Appendix A. Kinetic roughening thickness of a strained SiGe film: a wrong extrapolation and its repair

A.1 Model

A coherent Si₁₋ₓGeₓ film with x = 0.5 grows from disilane and germane at 500 °C (absolute temperature T). The gases enter the model through a uniform deposition rate R = 0.05 nm/s per projected area, so the mean thickness at time t is h = Rt. The film and its semi-infinite substrate meet at a flat interface and are elastically isotropic, with the same Young's modulus E and Poisson ratio ν. The composition stays uniform. The flat film carries an equal biaxial strain ε = −ε₁x, a stress σ = Eε/(1 − ν) and an elastic energy density U₀ = Eε²/(1 − ν).

Atoms of volume Ω move along the surface with diffusivity D and areal density n. From h = 0 onward the whole surface is treated as film material. The surface energy is independent of thickness; it equals γ for slopes up to p_c and is infinite for steeper ones. A part of the surface that reaches the slope p_c therefore cannot steepen further, and this is the model's facet.

The surface starts as a single ripple z = A₀ cos ky, where y is lateral, z points outward from the mean surface, and the ridges are straight. The amplitude A is half the crest-to-trough height.

The following parameters are assumed, and all numerical results belong to this model film:

E = 120 GPa, ν = 0.25, ε₁ = 0.04
γ = 1.2 J/m², p_c = 0.2, A₀ = 0.1 nm
D = 10⁻¹¹ cm²/s, n = 7 nm⁻², Ω = 0.02 nm³

A.2 The wrong attempt

The answer reached in this section is wrong. The attempt seeks the thickness at which the fastest ripple reaches a visibility threshold A_f = 10 nm, and the state of a layer of thickness h₁ = 20 nm.

To first order in kA, a traction-free surface requires added stresses σ_zz = 0 and σ_yz = −σkA sin ky at z = 0. Let the added stresses derive from an Airy function φ, with σ_yy = ∂²φ/∂z², σ_zz = ∂²φ/∂y² and σ_yz = −∂²φ/∂y∂z. The biharmonic function φ = −σAz exp(kz) cos ky meets both conditions and decays into the solid. The total tangential stress at the surface is then σ_t = σ(1 − 2kA cos ky).

The strain along the ridges remains ε, so Hooke's law gives the elastic energy density at the surface as

U = Eε²/2 + (1 − ν²)σ_t²/(2E).   (A1)

To first order in kA this is

U = U₀ − WkA cos ky,   W = 2(1 + ν)U₀.   (A2)

The chemical potential is μ = Ω(U + γκ), with curvature κ = k²A cos ky. The surface flux is J = −(Dn/k_BT) ∂μ/∂y, where k_B is Boltzmann's constant, and the surface rises at the rate R − Ω ∂J/∂y. The part proportional to cos ky gives

dA/dt = sA,   s = Bk³(W − γk),   B = DnΩ²/(k_BT).   (A3)

Setting ds/dk = 0 selects the fastest ripple:

k_m = 3W/(4γ),   s_max = 27BW⁴/(256γ³).   (A4)

Here W = 160 MJ/m³, the period is λ = 2π/k_m = 62.8 nm, and s_max = 0.0105 s⁻¹. Integration with t = h/R gives

A = A₀ exp(h/L),   L = R/s_max = 4.77 nm.   (A5)

The attempt now sets A = A_f and obtains

h_wrong = L ln(A_f/A₀) = 21.9 nm.   (A6, wrong)

It concludes, wrongly, that the ripple grows as a sinusoid up to this thickness and that the layer of thickness h₁ carries an unfaceted ripple of amplitude 6.65 nm.

A.3 The symptom

Equation (A1) rests on Hooke's law, the free surface and the fixed strain along the ridges, with no expansion in slope. Its second term is a square with a positive coefficient, so for any ridge profile

U ≥ Eε²/2 = 24 MJ/m³.

At a crest, however, (A2) gives U = U₀[1 − 2(1 + ν)kA]. For the claimed ripple this equals −96 MJ/m³. The attempt thus drives atoms toward the crests with a negative stored elastic energy, which a stable elastic solid cannot have.

Equating the crest value to Eε²/2 shows that (A2) falls below the floor as soon as kA exceeds 1/4, whatever the value of ν. The claimed ripple has a maximum slope k_mA_f = 1, an inclination of 45°. It exceeds both 1/4 and the facet slope p_c.

A.4 The faulty line

The fault lies in (A6), which inserts into (A5) an amplitude outside the premises of (A2) and (A3). Those equations require an expansion to first order in slope and a surface on which no facet has formed.

When σ_t is squared in (A1), the discarded quadratic term at the crest is kA times the retained linear term in magnitude, a ratio of 1 for the claimed ripple. The full curvature is −z″/(1 + z′²)^(3/2), with primes denoting ∂/∂y. Its denominator, replaced by 1 in (A3), reaches 2.83 on that ripple. Equation (A6) reveals neither defect, because the logarithm returns a finite thickness for any threshold above A₀ and contains no test of the slope.

A.5 Mended derivation

We retain the first-order theory as a premise for slopes up to p_c, which lies below 1/4. The steepest slope of the sinusoid is k_mA, so faceting begins at the amplitude A_c = p_c/k_m. Equation (A5) applies up to that amplitude, and the kinetic roughening thickness is

h_r = R ln(A_f/A₀)/s_max,   provided A₀ < A_f ≤ A_c.   (A7)

The exponential stage ends at the thickness

h_c = L ln[p_c/(k_mA₀)].   (A8)

Beyond h_c the amplitude is limited by geometry. The equations of motion are unchanged by a lateral shift, so the profile keeps its initial period λ. Within one period the surface descends by twice the amplitude and climbs by the same height, and one of these two stretches has a lateral length of at most half the period. Since the slope cannot exceed p_c, it follows that

A ≤ A_max = p_cλ/4 = (π/2)A_c.   (A9)

Equality holds for a symmetric sawtooth made entirely of facets. After faceting begins, the amplitude at this period can thus grow by at most a further factor π/2, however long deposition continues.

The composition dependence follows from W ∝ x², which gives k_m ∝ x² and s_max ∝ x⁸. At fixed T, D, n, Ω, γ, elastic constants and A_f/A₀, equation (A7) yields

h_r ∝ R x⁻⁸,   provided k_mA_f ≤ p_c.   (A10)

If D varies as exp(−Q/k_BT) with an activation energy Q > k_BT, and the other parameters are fixed, L ∝ RT/D increases on cooling. Faster or colder growth then raises both h_r and h_c, so the film stays flat to a greater thickness. Neither change alters A_c or A_max, which contain no kinetic parameter.

A.6 Size of the error

For the model film, faceting begins at A_c = 2 nm and h_c = 14.3 nm, and the amplitude cannot exceed A_max = 3.14 nm.

The threshold of 10 nm is therefore reached at no thickness by a ripple of period λ. By (A9) it would need a period of at least 4A_f/p_c = 200 nm. At h_wrong the attempt overstates the amplitude by a factor of at least 3.18.

The ripple amplitude A given by (A5) is plotted against the mean thickness h for the model film, with A₀ = 0.1 nm and L = 4.77 nm. The curve holds only until it reaches A_c at h_c = 14.3 nm, beyond which the faceted ripple cannot rise above A_max = 3.14 nm. The attempt follows the exponential through this bound and so meets the threshold A_f = 10 nm at h_wrong = 21.9 nm.

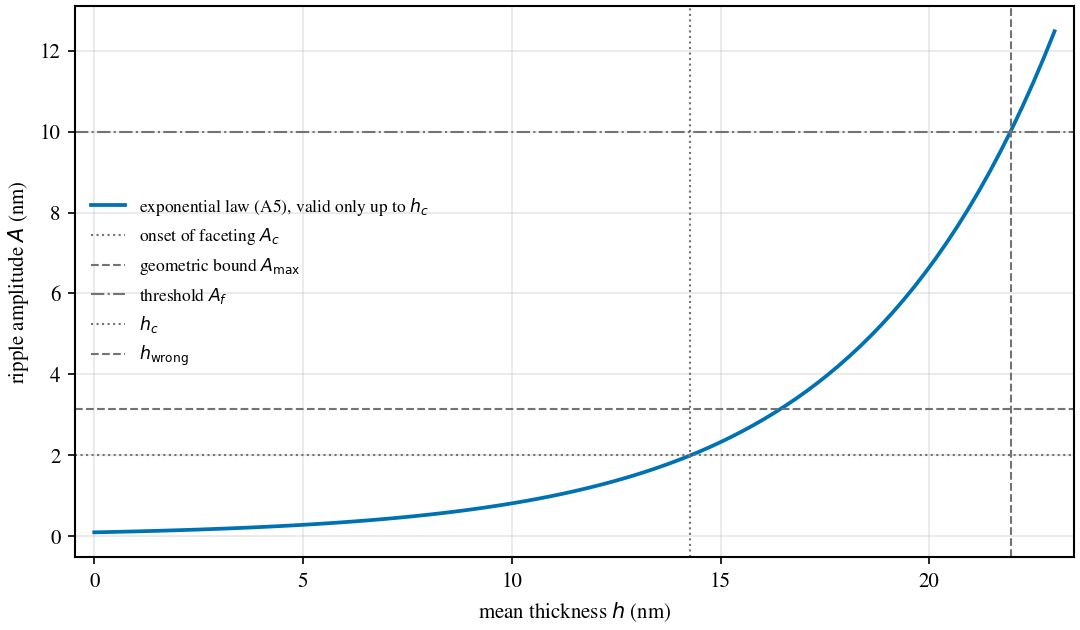

Taken as the extent of the sinusoidal stage, h_wrong is too large by L ln(A_f/A_c) = 7.67 nm, or 54% of h_c. The layer of thickness h₁, which the attempt declared unfaceted, lies beyond h_c and has faceted; its amplitude is overstated by a factor of at least 2.12. Keeping that layer free of facets requires R ≥ s_max h₁/ln(A_c/A₀) = 0.0700 nm/s, against the 0.05 nm/s used.

With the threshold of 10 nm, the condition in (A10) confines the x⁻⁸ law to x ≤ 0.224, which excludes the present composition. A threshold of 1 nm corresponds to a slope of 0.100 and satisfies the condition at x = 0.5; for it, (A7) gives h_r = 11.0 nm.